# The shortcut that has to be steeper than both roads

Electrons of like spin keep out of each other's way, and this lowers their energy. Many calculations estimate this "exchange" energy point by point: take the value for a uniform electron gas, then multiply it by a factor $F$ that depends on how abruptly the density varies, measured by a number $s$.

Two recipes for $F$ are called WC and RPBE. A third, HTBS, follows WC up to $s=0.6$ and RPBE beyond $s=2.6$, with a blend in between. The figure shows the slopes of these recipes, calculated from their formulas. Look first at the upper join, where all the lines meet. It seems the perfect place to change from one recipe to the other.

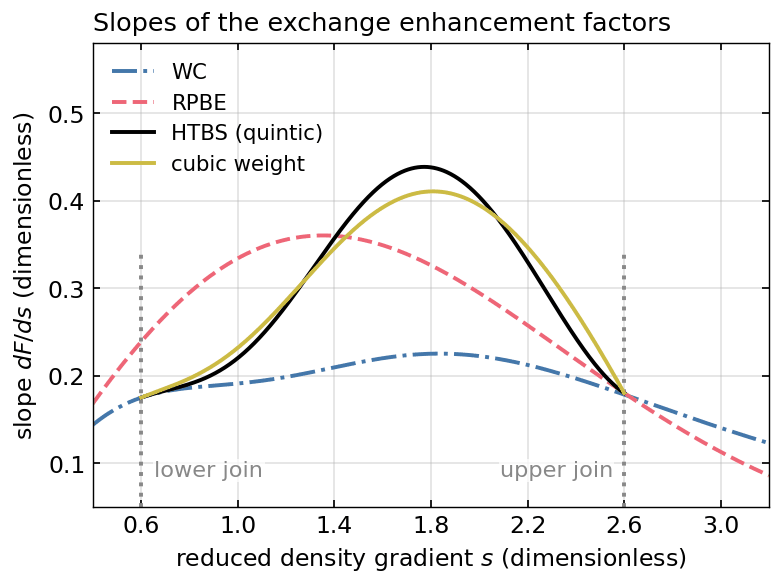

## Equal slopes, unequal heights

Think of $F$ as altitude and of the figure as a record of steepness. At the upper join the blue and red roads are almost equally steep, but that says nothing about whether they are at the same altitude.

In fact, they are nearly as far apart as they get in the range drawn. All the way from the lower join, red has been steeper than blue, so its lead in altitude has kept growing. It stops growing only where the slopes become equal, just past the upper join. The meeting point that looks so convenient marks the widest gap.

The black curve shows how HTBS crosses it. Its excess over blue is a hump about 0.21 high on a base 2 wide. Treat it as a triangle, and its area is $\tfrac12\times2\times0.21=0.21$. Area under a slope is altitude gained, so this is the extra climb needed to get from the WC road to the RPBE road. The exact value is 0.205.

The hump rises above red as well, which may seem odd for a blend of two recipes. The blended altitude does stay between those of its parents, but its slope need not. HTBS starts slightly below RPBE and must finish level with it, so somewhere it has to climb faster than RPBE. Between the joins, red is always above blue in the figure. Any smooth connection must therefore be steeper than both parents somewhere. A different blending formula can reshape the excess, but cannot abolish it.

## The corner an electron would feel

The yellow curve is such an alternative. It uses a simpler blending formula, a cubic polynomial in place of the quintic of HTBS. It makes the same total climb with a lower peak, and its altitude and slope both match at the two joins. What could be wrong with it?

Follow yellow into the upper join and leave along red. Yellow drops from about 0.27 to 0.18 over the last 0.2 units of $s$, a rate of roughly 0.45. Red then goes from 0.18 to about 0.11 over the next 0.4, a rate of only about 0.17. The line turns a corner, with a change of rate of about 0.28. The exact change is 0.31; the estimate comes out low mainly because yellow is still steepening as it arrives.

A corner in a graph of slopes sounds like a matter of taste. The energy barely notices it, since it depends on $F$ itself. But the potential, which tells an electron how the exchange energy responds to a small change in density, also depends on how quickly the slope changes. A corner here becomes a cliff there.

How high is the cliff? Take a simple model: two electrons in one exponentially fading cloud, with the density prescribed rather than solved for. Moving outward, the cubic blend's potential suddenly drops by 1.73 eV at 2.90 bohr from the centre. Nothing special happens to the density at that distance. The value of $s$ has merely passed 2.6.

The lower join has a corner too, but you will struggle to see it. For this blend the size of the corner is proportional to the altitude gap being bridged, and the gap at the lower join is eighteen times smaller. The two recipes were almost level there, even though their slopes in the figure were visibly different. Once again, judging the join by whether the slopes agree would have pointed to the wrong end.

The black curve avoids both corners. Near the upper join its descent eases until it runs in the same direction as red. The cost is visible in the middle. Black and yellow must enclose the same area, because they connect the same two altitudes. Black lies below yellow near both ends, so it has to make up the difference between their two crossings, where its peak reaches about 0.44 against yellow's 0.41.

Even this repair has a limit. The black curve meets its neighbours in the right direction, but its bending still changes abruptly at the joins. The potential is now free of cliffs there, yet its response to a small change in density can still jump. Each further degree of smoothness has to be built in separately.